# Two opposite exponents in dispersive hydrogen transport

## Model and result

Silicon–hydrogen bonds at the interface below a gate oxide break under stress, and each broken bond releases one hydrogen atom. The atoms cross the oxide without being stored there and diffuse into a polysilicon gate, which fills the half-space $x>0$. Traps at the grain boundaries are averaged into a uniform medium. The density of mobile hydrogen is $c(x,t)$, the density of all hydrogen, mobile and trapped, is $h(x,t)$, and both vanish at $t=0$. The number of broken bonds per area is $N(t)$, so that

$$N(t)=\int_0^\infty h(x,t)\,dx .$$

A trap of depth $E>0$ releases its atom at the rate $\nu e^{-E/k_BT}$. A mobile atom is captured at the total rate $C$, and the depth of the capturing trap has the normalised distribution

$$g(E)=\frac{e^{-E/k_BT_0}}{k_BT_0},\qquad a=\frac{T}{T_0},\qquad 0<a<1 .$$

With $N_0$ bonds per area and rate constants $k_f$ and $k_r$, the interface obeys

$$\frac{dN}{dt}=k_f(N_0-N)-k_rN\,y(t),$$

where $y$ is the hydrogen density that can repassivate bonds. For $N\ll N_0$ and $dN/dt\ll k_fN_0$ this becomes the balance

$$N(t)\,y(t)=K,\qquad K=\frac{k_fN_0}{k_r}.$$

Two closures are compared:

- **All hydrogen repassivates:** $y(t)=h(0,t)$.
- **Only mobile hydrogen repassivates:** $y(t)=c(0,t)$.

In both closures the net exchange enters the gate as a flux of mobile hydrogen at $x=0$, so the trap kinetics hold up to the boundary. The long-time law is $N=At^n$ with

$$\boxed{\,n_{\rm all}=\frac a4,\qquad n_{\rm mob}=\frac12-\frac a4\,}$$

Both exponents tend to $1/4$ as $a\to1$, and their sum is $1/2$ for every $a$ in the stated interval.

The plot below shows the two exponents against $a=T/T_0$, the only parameter on which they depend. With increasing $a$, $n_{\rm all}$ rises and $n_{\rm mob}$ falls equally fast, so that they approach the horizontal line at $1/4$ from opposite sides.

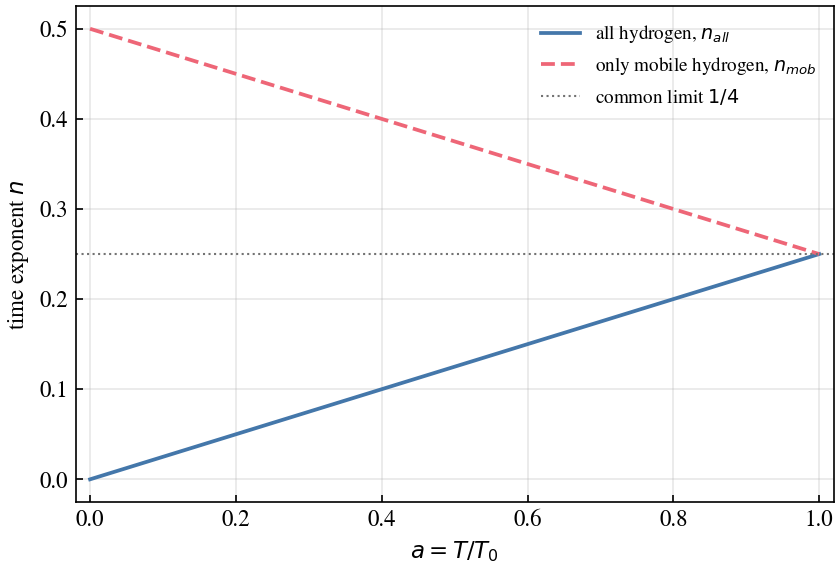

## First derivation: rate equations and Laplace transform

Let $\rho_E$ be the density of trapped hydrogen per unit trap depth. While most traps are empty,

$$\frac{\partial\rho_E}{\partial t}=C\,g(E)\,c-\nu e^{-E/k_BT}\rho_E,\qquad \frac{\partial h}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad h=c+\int_0^\infty\rho_E\,dE ,$$

with $D$ the diffusivity of mobile hydrogen. A tilde marks the Laplace transform, with variable $s$. The trap equation gives

$$\tilde\rho_E=\frac{C\,g(E)}{s+\nu e^{-E/k_BT}}\,\tilde c .$$

The substitution $u=e^{-E/k_BT}$ turns $g(E)\,dE$ into $a\,u^{a-1}du$ on $0<u<1$, and therefore

$$\frac{\tilde h}{\tilde c}=1+aC\int_0^1\frac{u^{a-1}}{s+\nu u}\,du .$$

Extending the integral to infinity adds less than $\int_1^\infty u^{a-2}du/\nu=1/[\nu(1-a)]$, which stays finite as $s\to0$. The extended integral is

$$\int_0^\infty\frac{u^{a-1}}{s+\nu u}\,du=\frac{\pi}{\sin\pi a}\,\nu^{-a}s^{a-1},$$

which diverges as $s\to0$ because $a<1$. At long times the leading relation is thus

$$\tilde h=B\,s^{a-1}\tilde c,\qquad B=\frac{\pi a}{\sin\pi a}\,C\,\nu^{-a}.$$

Inserted in the diffusion equation, it gives $B s^a\tilde c=D\,\partial^2\tilde c/\partial x^2$. The solution that decays into the gate is

$$\tilde c(x,s)=\tilde c(0,s)\exp\!\left(-x\sqrt{Bs^a/D}\right).$$

Integration of $\tilde h=Bs^{a-1}\tilde c$ over the gate yields

$$\tilde N=\sqrt{BD}\;s^{a/2-1}\,\tilde c(0,s)=\sqrt{D/B}\;s^{-a/2}\,\tilde h(0,s).$$

Both forms read $\tilde N=M s^{-\beta}\tilde y$, with

| Closure | $\beta$ | $M$ |
|---|---|---|
| all hydrogen, $y=h(0,t)$ | $a/2$ | $\sqrt{D/B}$ |
| mobile hydrogen, $y=c(0,t)$ | $1-a/2$ | $\sqrt{BD}$ |

Now set $N=At^n$ with $0<n<1$. The balance requires $y=(K/A)t^{-n}$. The transforms are

$$\tilde N=A\,\Gamma(1+n)\,s^{-n-1},\qquad \tilde y=\frac KA\,\Gamma(1-n)\,s^{n-1}.$$

Substitution into $\tilde N=Ms^{-\beta}\tilde y$ gives

$$A\,\Gamma(1+n)\,s^{-n-1}=\frac{MK}{A}\,\Gamma(1-n)\,s^{n-1-\beta}.$$

Equal powers of $s$ require $n=\beta/2$, and equal coefficients fix the amplitude:

$$n=\frac\beta2,\qquad A^2=KM\,\frac{\Gamma(1-n)}{\Gamma(1+n)} .$$

The two values of $\beta$ give the two exponents of the result.

The value $1/4$ is a limit of exponents. The coefficient $B$ diverges as $a\to1$, and at $a=1$ the trap integral is $\nu^{-1}\ln(1+\nu/s)$ instead of a power. Without traps, $h=c$ and $\tilde N=\sqrt D\,s^{-1/2}\tilde y$. Then $\beta=1/2$, and both closures give $n=1/4$.

## Second derivation: the random clock of single atoms

This route follows individual atoms and solves no equation for the density in the trapping medium. An atom moves while it is mobile and rests while it is trapped. Its position therefore depends on its accumulated mobile time $\theta$, while the elapsed time is $\mathcal T(\theta)=\theta+\sum_iW_i$, where $W_i$ are the waiting times in traps.

**The clock.** The number of captures during $\theta$ is a Poisson variable of mean $C\theta$. Averaging the survival in a trap over its depth gives

$$P(W>w)=a\int_0^1u^{a-1}e^{-\nu wu}\,du\;\to\;\Gamma(1+a)\,(\nu w)^{-a}\qquad(\nu w\to\infty).$$

For $a<1$ this tail has an infinite mean. The generalised central limit theorem for independent positive waiting times with such a tail gives, at large $\theta$,

$$\mathcal T(\theta)\simeq(B\theta)^{1/a}S,\qquad \langle e^{-\lambda S}\rangle=e^{-\lambda^a},$$

where $S$ is a positive random number and angle brackets denote its average. The scale follows from the Poisson sum:

$$-\ln\langle e^{-\lambda\mathcal T}\rangle\simeq C\theta\,\lambda\int_0^\infty e^{-\lambda w}\,\Gamma(1+a)(\nu w)^{-a}dw=C\theta\,\Gamma(1+a)\Gamma(1-a)\,\nu^{-a}\lambda^a .$$

Since $\Gamma(1+a)\Gamma(1-a)=\pi a/\sin\pi a$, the coefficient is the same $B$ as before. The term $\theta$ in $\mathcal T$ is of lower order, because $1/a>1$.

At elapsed time $t$ the mobile time $\theta_t$ satisfies $P(\theta_t>\theta)=P(\mathcal T(\theta)<t)$. It is therefore distributed as

$$\theta_t=\frac{1}{B}\left(\frac tS\right)^{a}.$$

**Return to the interface.** An atom released at the reflecting boundary has, after mobile time $\theta$, the probability density $(\pi D\theta)^{-1/2}$ at $x=0$. Let $G_h(t)$ be its density there at elapsed time $t$ in any state, and $G_c(t)$ the part in the mobile state. Then

$$G_h(t)=\left\langle\frac{1}{\sqrt{\pi D\theta_t}}\right\rangle=\sqrt{\frac{B}{\pi D}}\;\langle S^{a/2}\rangle\,t^{-a/2}.$$

The mobile part accumulates while $\theta$ advances, so

$$\int_0^tG_c(t')\,dt'=\left\langle\int_0^{\theta_t}\frac{d\theta}{\sqrt{\pi D\theta}}\right\rangle=\frac{2}{\sqrt{\pi DB}}\,\langle S^{-a/2}\rangle\,t^{a/2},$$

$$G_c(t)=\frac{a}{\sqrt{\pi DB}}\,\langle S^{-a/2}\rangle\,t^{a/2-1}.$$

The two averages follow from $\langle e^{-\lambda S}\rangle$. With $v=\lambda^a$,

$$\langle S^{-a/2}\rangle=\frac{1}{\Gamma(a/2)}\int_0^\infty\lambda^{a/2-1}e^{-\lambda^a}d\lambda=\frac{1}{a\,\Gamma(a/2)}\int_0^\infty v^{-1/2}e^{-v}dv=\frac{\sqrt\pi}{a\,\Gamma(a/2)},$$

$$\langle S^{a/2}\rangle=\frac{a/2}{\Gamma(1-a/2)}\int_0^\infty\frac{1-e^{-\lambda^a}}{\lambda^{1+a/2}}d\lambda=\frac{1}{2\,\Gamma(1-a/2)}\int_0^\infty\frac{1-e^{-v}}{v^{3/2}}dv=\frac{\sqrt\pi}{\Gamma(1-a/2)} .$$

Hence

$$G_h(t)=\sqrt{\frac BD}\,\frac{t^{-a/2}}{\Gamma(1-a/2)},\qquad G_c(t)=\frac{1}{\sqrt{BD}}\,\frac{t^{a/2-1}}{\Gamma(a/2)} .$$

With $\beta$ and $M$ as tabulated above, both have the form $G(t)=t^{-\beta}/[M\,\Gamma(1-\beta)]$.

**Closing the loop.** Atoms enter the gate at the net rate $dN/dt$. An atom taken back by the interface counts as a history of negative weight that starts there. The density at the interface is the sum over all earlier exchanges. For $N=At^n$,

$$y(t)=\int_0^t\frac{dN}{dt'}\,G(t-t')\,dt'=\frac{A\,n}{M\,\Gamma(1-\beta)}\int_0^tt'^{\,n-1}(t-t')^{-\beta}dt'=\frac AM\,\frac{\Gamma(1+n)}{\Gamma(1+n-\beta)}\,t^{n-\beta}.$$

The product $Ny$ varies as $t^{2n-\beta}$. It is constant for $n=\beta/2$, which again gives $a/4$ and $1/2-a/4$. Setting the product equal to $K$ reproduces $A^2=KM\,\Gamma(1-n)/\Gamma(1+n)$.

## What each route assumes

**Both routes** share the model:

- The temperature and the rate constants are constant during stress, and hydrogen stays atomic.
- The interface is in balance, $dN/dt\ll k_fN_0$, and few bonds are broken, $N\ll N_0$. Since $dN/dt\propto t^{n-1}$ falls and $N$ grows, these conditions bound the time from below and from above.
- The traps are uniform in space and mostly empty, and their exponential distribution extends beyond the depths reached during stress.
- The gate is thicker than the diffusion length $\sqrt{Dt^a/B}$.
- The net exchange at the interface passes through the mobile state, in both closures.

**The first route** assumes that continuous densities obey linear rate equations. It keeps the leading term of $\tilde h/\tilde c$ at small $s$, which requires $Bt^{1-a}\gg1+aC/[\nu(1-a)]$.

**The second route** assumes that atoms move independently, that successive waiting times are independent, and that captures do not depend on position. It puts the limiting law of the clock in place of $\mathcal T(\theta)$, which requires many captures per atom. It needs no rate equation for the trapped density.

## Temperature dependence

For a fixed $T_0$ the exponents change with temperature at opposite rates:

$$\frac{dn_{\rm all}}{dT}=\frac{1}{4T_0},\qquad \frac{dn_{\rm mob}}{dT}=-\frac{1}{4T_0}.$$

The stress time must grow by the factor $r=2^{1/n}$ to double $N$. For a model gate with an assumed $T_0$ of 600 K this gives:

| $T$ (K) | $a$ | $n_{\rm all}$ | $n_{\rm mob}$ | $r_{\rm all}$ | $r_{\rm mob}$ |
|---|---|---|---|---|---|
| 300 | 0.500 | 0.125 | 0.375 | 256 | 6.35 |
| 400 | 0.667 | 0.167 | 0.333 | 64 | 8 |
| 500 | 0.833 | 0.208 | 0.292 | 27.9 | 10.8 |

Heating shortens the relative doubling time if all hydrogen repassivates bonds and lengthens it if only mobile hydrogen does. In this model, the sign of $dn/dT$ therefore distinguishes the two closures.